**Limits and scaling of the electron-only avalanche**

**Premises and distribution**

One electron enters the multiplication layer of a photodiode at x = 0 and drifts towards x = w. In a step dx each electron ionises with probability α(x) dx, independently of its past and of the other carriers. Each ionisation adds one electron. Holes do not ionise, and no electron is lost. The count m at x = w includes the injected electron.

Define the ionisation depth s(x) = ∫₀ˣ α(x′) dx′ and its full value S = s(w), taken as finite. In a layer ds, the state m is reached from m − 1 at rate m − 1 and left at rate m:

dPₘ/ds = (m − 1) Pₘ₋₁ − m Pₘ, with P₁(0) = 1 and Pₘ(0) = 0 for m > 1.

The equations can be solved in the order m = 1, 2, 3, …, so the solution is unique. It is Pₘ(s) = e⁻ˢ (1 − e⁻ˢ)ᵐ⁻¹, as substitution confirms. With M = e^S, the distribution at the exit is

P(m) = (1/M)(1 − 1/M)ᵐ⁻¹, m = 1, 2, 3, …

Its generating function is G(z) = Σ P(m) zᵐ = z/[M − (M − 1)z]. Derivatives at z = 1 give ⟨m⟩ = M and ⟨m²⟩ = 2M² − M. The variance is therefore M(M − 1), and the excess noise factor is

F = ⟨m²⟩/⟨m⟩² = 2 − 1/M.

**Dimensional analysis**

Write α(x) = α₀ f(x/w), where f is dimensionless. Then S = α₀w ∫₀¹ f(ξ) dξ. The master equation contains no other parameter, so profiles with equal S give the same distribution. Stacking shows the same thing: two layers of gains M₁ and M₂ have the generating function G₁(G₂(z)), which is again of the form G, with gain M₁M₂. Depths add and gains multiply.

If α changes everywhere by the fraction δ, the gain becomes M^(1+δ). Its relative change is

M^δ − 1 = δS + (δS)²/2 + …

The linear regime requires |δ|S ≪ 1, with the crossover at |δ| = 1/S = 1/ln M.

**Small and large ionisation depth**

For S ≪ 1, expansion of the exponentials gives

P(1) = 1 − S + S²/2 + …
P(2) = S − 3S²/2 + …
P(3) = S² − 2S³ + …
F = 1 + S − S²/2 + …

The leading noise comes from rare single ionisations. For S ≫ 1, F = 2 − e^(−S) approaches 2. The midpoint F = 3/2 lies at M = 2, or S = ln 2, where the injected electron leaves without any ionisation with probability 1/2.

For large M, set m = uM and hold u fixed. Since

(uM − 1) ln(1 − 1/M) = −u + (1 − u/2)/M + O(1/M²),

the scaled distribution is

M P(uM) = e⁻ᵘ [1 + (1 − u/2)/M + O(1/M²)].

**Small and large output**

For m − 1 ≪ M, the distribution is nearly flat:

P(m) = (1/M)[1 − (m − 1)/M + (m − 1)(m − 2)/(2M²) − …].

The slope matters once m − 1 is comparable with M. In the tail, summing the geometric series gives

Prob(m > k) = (1 − 1/M)ᵏ.

Compared with e^(−k/M), this carries the further factor exp[−k/(2M²) − k/(3M³) − …]. The factor equals 1/e at

k* = 1/[−ln(1 − 1/M) − 1/M] = 2M² − 4M/3 + O(1).

The exponential form thus has a small relative error in the tail for k ≪ 2M² and loses its relative accuracy beyond that scale.

**Counting threshold**

Let a noiseless counter register an event when m > k, with k a positive integer. Its efficiency for one injected electron is η = (1 − 1/M)ᵏ. The two limits are

M ≫ k: η = 1 − k/M + k(k − 1)/(2M²) − …
kS ≪ 1: η = Sᵏ (1 − kS/2 + …).

The crossover η = 1/2 lies at

M½ = 1/(1 − 2^(−1/k)) = k/ln 2 + 1/2 + O(1/k).

**Number of injected electrons**

For exactly n independent injected electrons the generating function is Gⁿ, so the total output N ≥ n has the distribution

Pₙ(N) = C(N − 1, n − 1) M⁻ⁿ (1 − 1/M)ᴺ⁻ⁿ.

The third cumulant per injected electron is M(M − 1)(2M − 1). The skewness γ of N, for M > 1, therefore obeys

nγ² = (2M − 1)²/[M(M − 1)] = 4 + 1/[M(M − 1)].

At large M the skewness is 2/√n, and the correction to nγ² is of order 1/M². At small S, nγ² = 1/S + 5/2 + O(S), so a small skewness needs n ≫ 1/S. The two terms of nγ² are equal at M = (1 + √2)/2 = 1.21.

**Readout noise and useful gain**

Now let the number of injected electrons be Poisson distributed with mean n̄. Add independent readout noise of standard deviation σ electrons, referred to the diode output and independent of M. The output variance is n̄⟨m²⟩ + σ². Division by n̄M² gives the input-referred variance in units of n̄:

R(M) = 2 − 1/M + b/M², b = σ²/n̄.

The avalanche and readout parts are equal when 2M² − M = b, hence at

Mₓ = [1 + √(1 + 8b)]/4 = √(b/2) + 1/4 + O(b^(−1/2)) for b ≫ 1.

This crossover lies in the physical range M ≥ 1 if b ≥ 1. The derivative R′(M) = (M − 2b)/M³ shows two regimes:

• For b ≤ 1/2, R is smallest at M = 1.
• For b > 1/2, R is smallest at M = 2b, where R = 2 − 1/(4b).

Comparison with unit gain gives

R(1) − R(M) = (1 − 1/M)[b(1 + 1/M) − 1].

A chosen gain M > 1 thus lowers the noise if b > M/(M + 1). This threshold moves from 1/2 near unit gain to 1 at large gain.

**Numbers for a HgCdTe diode in the local model**

The gain is M = 100, so S = 4.61. The layer width is assumed to be 3000 nm. A uniform profile then needs α = 1.54 × 10⁴ cm⁻¹. The profile α₀ sin²(πx/w), whose mean is α₀/2, needs a peak of 3.07 × 10⁴ cm⁻¹. Both give the same P(m).

• Gain stability: an assumed fractional rise of α by 0.01 raises the gain by the fraction 0.0471; the linear term gives 0.0461. The crossover is at |δ| = 0.217.

• Distribution: P(1) = 0.0100, F = 1.99, and the standard deviation of m is 99.50. The output exceeds 3M with probability 0.0490, against 0.0498 from the exponential form. The tail crossover is k* = 1.99 × 10⁴, beyond which the probability is about 1.9 × 10⁻⁸⁷.

• Threshold: for an assumed k = 20, η = 0.818. Half efficiency would need M½ = 29.4.

• Injected number: a skewness of 0.1, chosen as the criterion for near symmetry, requires n = 400.

• Readout: with assumed σ = 50 electrons and n̄ = 10, b = 250. The noise crossover is Mₓ = 11.4 and the optimum is M = 500. The gain of the diode lies between them. The values of R are 251 at unit gain, 2.015 at the chosen gain and 1.999 at the optimum.

The plot below shows R(M) and its avalanche and readout parts up to the gain of the diode, with b = 250 held fixed. Readout noise dominates below Mₓ = 11.4, where the two parts cross; above it, R levels off near 2, so further gain brings little improvement.

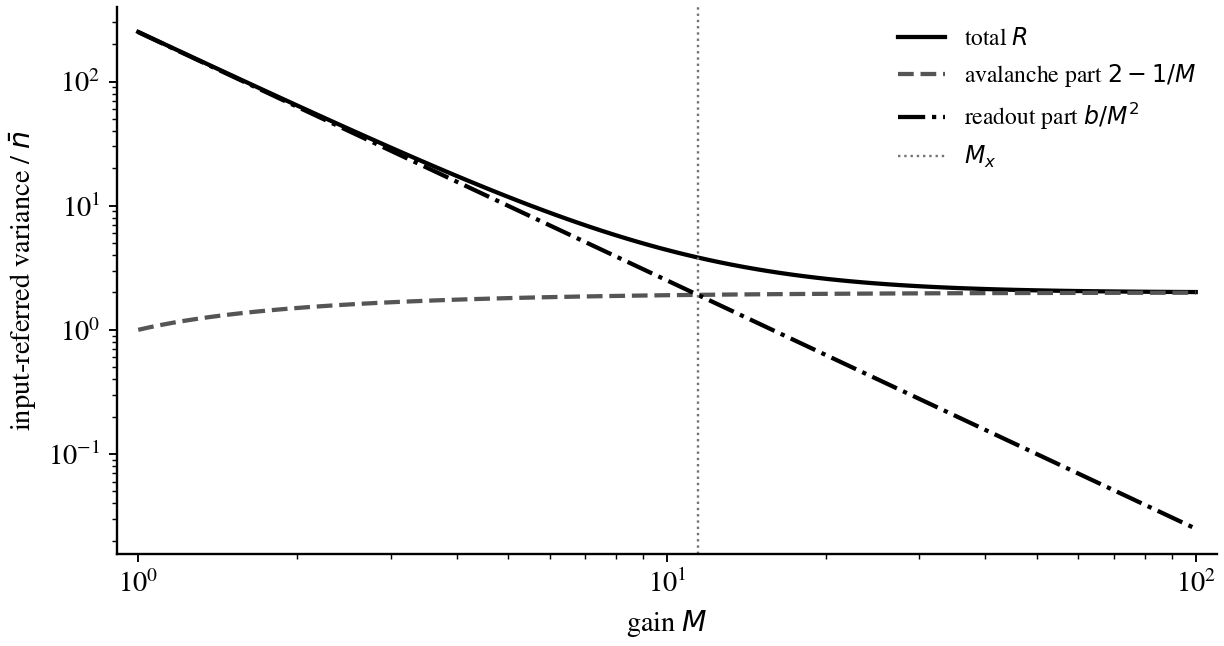

The width, threshold and readout values are model inputs, so the results that use them belong to the model diode.